**The result, with its symbols.** A feeder layer that holds acid occupies $x<0$, and a detector layer without acid occupies $x>0$. After a bake of duration $t$, the protected fraction $m$ at depth $x\ge 0$ in the detector satisfies

$$2k h_0 t\,\mathrm{i^2erfc}\!\left(\frac{x}{\sqrt{4Dt}}\right)=\ln\frac1m .$$

Here $h_0$ is the initial acid concentration in the feeder, $D$ the acid diffusion coefficient and $k$ the rate constant of deprotection, so that $kh_0$ is a rate in inverse seconds. The repeated integrals are defined without extra factors:

$$\mathrm{ierfc}(z)=\int_z^\infty \mathrm{erfc}(v)\,dv,\qquad \mathrm{i^2erfc}(z)=\int_z^\infty \mathrm{ierfc}(v)\,dv .$$

**On “an acid-feeder bilayer”: the premises.**

1. The feeder is exposed uniformly to EUV light before lamination. The detector is never exposed.
2. Lamination mixes no solvent or polymer, and acid moves only during the bake. The acid profile at $t=0$ is therefore a step at $x=0$.
3. Both layers are the same polymer. $D$ is one constant, independent of position, time and $m$, and the interface neither blocks nor partitions acid.
4. Acid is a catalyst that is neither consumed nor neutralised.
5. Deprotection is first order in acid and first order in protected groups, which do not move. At the start $m=1$.
6. Both layers are treated as half-spaces. A later comment replaces this premise by a bound.
7. The developer removes all material with $m<m_d$ that it can reach from the feeder side, and no other material. Layer thicknesses do not change during the bake.

**On “the acid profile is an error function”: where the half comes from.** The concentration $H(x,t)$ obeys $\partial_t H=D\,\partial_x^2H$. A unit amount of acid released at $y$ spreads into a normalised Gaussian, and the equation is linear, so the contributions of the feeder add:

$$H(x,t)=\int_{-\infty}^{0}\frac{h_0}{\sqrt{4\pi Dt}}\,e^{-(x-y)^2/4Dt}\,dy .$$

Put $v=(x-y)/\sqrt{4Dt}$. Then $dy=-\sqrt{4Dt}\,dv$, and the limits become $\infty$ and $x/\sqrt{4Dt}$:

$$H(x,t)=\frac{h_0}{\sqrt\pi}\int_{x/\sqrt{4Dt}}^{\infty}e^{-v^2}dv=\frac{h_0}{2}\,\mathrm{erfc}\!\left(\frac{x}{\sqrt{4Dt}}\right).$$

At $x=0$ this gives $H=h_0/2$ for every $t>0$. The interface holds half the feeder concentration throughout the bake.

**On “integrate the rate law”: why the acid history enters.** Protected groups stay in place, so each depth has its own ordinary differential equation:

$$\frac{\partial m}{\partial t}=-kHm .$$

Division by $m$ and integration from $m=1$ give

$$\ln\frac1m=k\int_0^tH(x,t')\,dt'=\frac{kh_0}{2}\int_0^t\mathrm{erfc}\!\left(\frac{x}{\sqrt{4Dt'}}\right)dt' .$$

The quantity that matters is the time integral of the acid concentration, not its final value.

**On “the repeated integral is tabulated”: its closed form.** Integration by parts, with $\mathrm{erfc}'(v)=-2e^{-v^2}/\sqrt\pi$, gives

$$\mathrm{ierfc}(z)=\frac{e^{-z^2}}{\sqrt\pi}-z\,\mathrm{erfc}(z).$$

For the second integral, let $J=\int_z^\infty v\,\mathrm{erfc}(v)\,dv$. Integrating the closed form of $\mathrm{ierfc}$ term by term gives

$$\mathrm{i^2erfc}(z)=\tfrac12\mathrm{erfc}(z)-J .$$

Integrating $\mathrm{ierfc}$ by parts, with $\mathrm{ierfc}'=-\mathrm{erfc}$, gives

$$\mathrm{i^2erfc}(z)=-z\,\mathrm{ierfc}(z)+J .$$

The sum of these two lines eliminates $J$ and leaves the recurrence

$$4\,\mathrm{i^2erfc}(z)=\mathrm{erfc}(z)-2z\,\mathrm{ierfc}(z).$$

Substitution of $\mathrm{ierfc}$ then yields

$$\mathrm{i^2erfc}(z)=\frac14\left[(1+2z^2)\,\mathrm{erfc}(z)-\frac{2z}{\sqrt\pi}e^{-z^2}\right],\qquad \mathrm{i^2erfc}(0)=\frac14 .$$

**On “the time integral follows”: the missing differentiation.** Write $\eta=x/\sqrt{4Dt}$, so that $\partial\eta/\partial t=-\eta/(2t)$ at fixed $x$. Since $\mathrm{i^2erfc}'=-\mathrm{ierfc}$,

$$\frac{\partial}{\partial t}\left[4t\,\mathrm{i^2erfc}(\eta)\right]=4\,\mathrm{i^2erfc}(\eta)+2\eta\,\mathrm{ierfc}(\eta)=\mathrm{erfc}(\eta),$$

where the last step is the recurrence. For $x\ge0$ the function $\mathrm{i^2erfc}(\eta)$ lies between 0 and $1/4$, so the bracket vanishes as $t\to0$. Hence

$$\int_0^t\mathrm{erfc}\!\left(\frac{x}{\sqrt{4Dt'}}\right)dt'=4t\,\mathrm{i^2erfc}\!\left(\frac{x}{\sqrt{4Dt}}\right),\qquad x\ge0 .$$

Multiplication by $kh_0/2$ gives the stated result. The prefactor 2 is the 4 of this integral times the half of the acid profile.

**On “for depth $x$”: why negative $x$ must not be inserted.** The closed form and $\mathrm{erfc}(-y)=2-\mathrm{erfc}(y)$ give

$$\mathrm{i^2erfc}(-y)=\tfrac12+y^2-\mathrm{i^2erfc}(y).$$

For $x<0$ the bracket $4t\,\mathrm{i^2erfc}(\eta)$ therefore tends to $x^2/D$ as $t\to0$, not to zero. Removing this starting value gives the law in the feeder:

$$\ln\frac1m=kh_0t\left[1-2\,\mathrm{i^2erfc}\!\left(\frac{|x|}{\sqrt{4Dt}}\right)\right],\qquad x<0 .$$

At $x=0$ both laws give $\ln(1/m)=kh_0t/2$, so $m$ is continuous.

**On “developed depth”: when there is one.** At each time $H$ decreases with $x$, so $m$ increases with $x$ through both layers. If the detector is soluble down to $x_d>0$, the whole feeder is soluble too, and the developer reaches $x_d$. There $m=m_d$.

Because $\mathrm{i^2erfc}$ falls strictly from $1/4$ to 0 on $z\ge0$, a positive depth exists exactly when $\ln(1/m_d)<kh_0t/2$. This defines an onset time:

$$t_{\rm on}=\frac{2\ln(1/m_d)}{kh_0},\qquad t>t_{\rm on}.$$

A feeder film baked alone keeps $H=h_0$ and reaches $m_d$ at $\ln(1/m_d)/(kh_0)=t_{\rm on}/2$. The bilayer onset is thus twice the clearing bake time of the lone feeder.

**On “thus yields $D$”: what else must be known.** With the onset time, the result at the developed depth becomes

$$4\,\mathrm{i^2erfc}(\eta_d)=\frac{t_{\rm on}}{t},\qquad D=\frac{x_d^2}{4t\,\eta_d^2}.$$

The first equation fixes $\eta_d$ without $D$, and the second converts depth into $D$. The constants $k$, $h_0$ and $m_d$ enter through $t_{\rm on}$ alone. One depth yields $D$ once $t_{\rm on}$ is known.

An error in $t_{\rm on}$ passes into $D$. At fixed $x_d$ and $t$, differentiating the first equation gives $-\mathrm{ierfc}(\eta_d)\,d\eta_d=\mathrm{i^2erfc}(\eta_d)\,d\ln t_{\rm on}$. Since $d\ln D=-2\,d\eta_d/\eta_d$,

$$\frac{d\ln D}{d\ln t_{\rm on}}=\frac{2\,\mathrm{i^2erfc}(\eta_d)}{\eta_d\,\mathrm{ierfc}(\eta_d)} .$$

**On a tempting shortcut.** Replacing the time integral by $t\,H(x,t)$ would give $\mathrm{erfc}(\eta')=t_{\rm on}/t$. The recurrence shows $4\,\mathrm{i^2erfc}(z)<\mathrm{erfc}(z)$ for $z>0$, so $\eta'>\eta_d$, and the shortcut returns too small a $D$. It credits each depth with its final acid concentration from the start of the bake.

**On “thick layers”: a bound in place of an adjective.** Let the feeder have thickness $a$ and the detector thickness $b$, with outer faces that pass no acid. Reflect the initial profile in both faces. The extended profile equals $h_0$ on the intervals from $-2a-2n(a+b)$ to $-2n(a+b)$ for all integers $n$. Diffusion preserves its mirror symmetry, so the gradient at both faces stays zero.

With $E(y)=\mathrm{erfc}(y/\sqrt{4Dt})$ and $L=a+b$, the intervals to the left and right of the detector contribute

$$\frac{2H}{h_0}=\left[E(x)-E(x+2a)+E(x+2L)-\dots\right]+\left[E(2b-x)-E(2L-x)+\dots\right].$$

Both brackets alternate in sign with decreasing terms for $0\le x\le b$. The first lies between $E(x)-E(x+2a)$ and $E(x)$, and the second between 0 and $E(2b-x)$. Integration over time preserves these inequalities. Hence the finite-layer value of $\ln(1/m)$ differs from the half-space value by an amount between

$$-2kh_0t\,\mathrm{i^2erfc}\!\left(\frac{x+2a}{\sqrt{4Dt}}\right)\quad\text{and}\quad +2kh_0t\,\mathrm{i^2erfc}\!\left(\frac{2b-x}{\sqrt{4Dt}}\right).$$

The layers are thick when both bounds are small compared with $\ln(1/m)$.

**Numerical illustration: a laminated EUV resist bilayer.** Take a model bilayer with feeder and detector each 50 nm thick, baked for 60 s. The assumed deprotection rate at full feeder acid is $kh_0=$ 0.2 s⁻¹, and the assumed solubility threshold is $m_d=$ 0.3. The made-up reading of the developed depth in the detector is $x_d=$ 20 nm.

1. The onset time is $t_{\rm on}=$ 12.0 s. The bake is longer, so a positive depth exists.
2. The equation for the scaled depth is $\mathrm{i^2erfc}(\eta_d)=t_{\rm on}/(4t)=$ 0.0502, with the root $\eta_d=$ 0.614.
3. The diffusion coefficient is $D=x_d^2/(4t\eta_d^2)=$ 4.43 nm² s⁻¹, and $\sqrt{4Dt}=$ 32.6 nm.
4. The sensitivity $d\ln D/d\ln t_{\rm on}$ is 1.09. This is the relative change of $D$ per small relative change of $t_{\rm on}$.
5. The shortcut with the final acid profile would have given 2.04 nm² s⁻¹.
6. At this $D$ and depth, the finite thickness changes $\ln(1/m)$ by at most a fraction 3.1 × 10⁻⁴ of its value, the larger of the two bounds.

The model bilayer therefore has $D=$ 4.43 nm² s⁻¹ under the half-space premise.

The plot below shows the protected fraction $m$ against depth in the detector after three bake times, from the half-space law with $D=$ 4.43 nm² s⁻¹ and $kh_0=$ 0.2 s⁻¹ held fixed. At $t_{\rm on}$ the curve meets the threshold $m_d$ only at the interface, $x=0$. Longer bakes move the crossing into the detector, and after 60 s it lies at the developed depth $x_d=$ 20 nm.

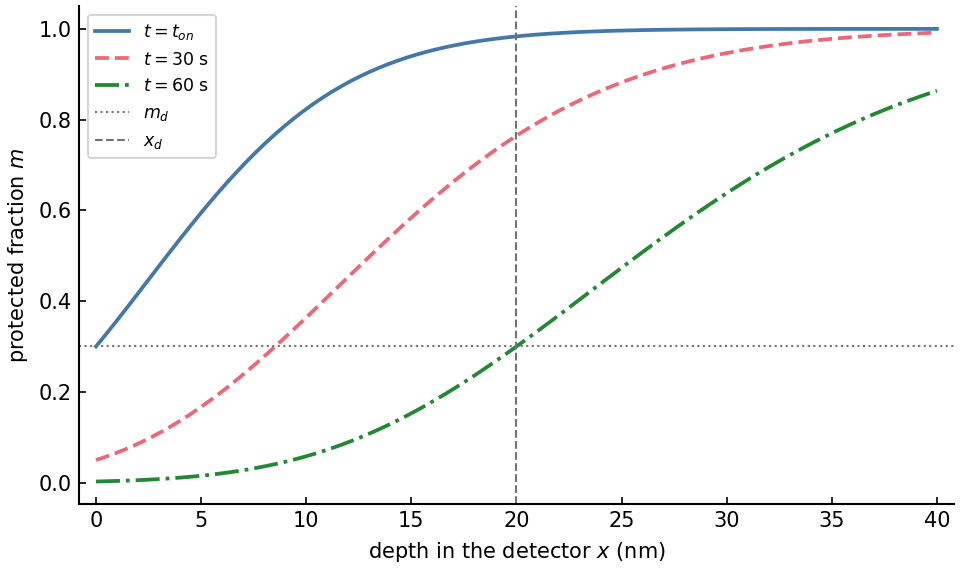

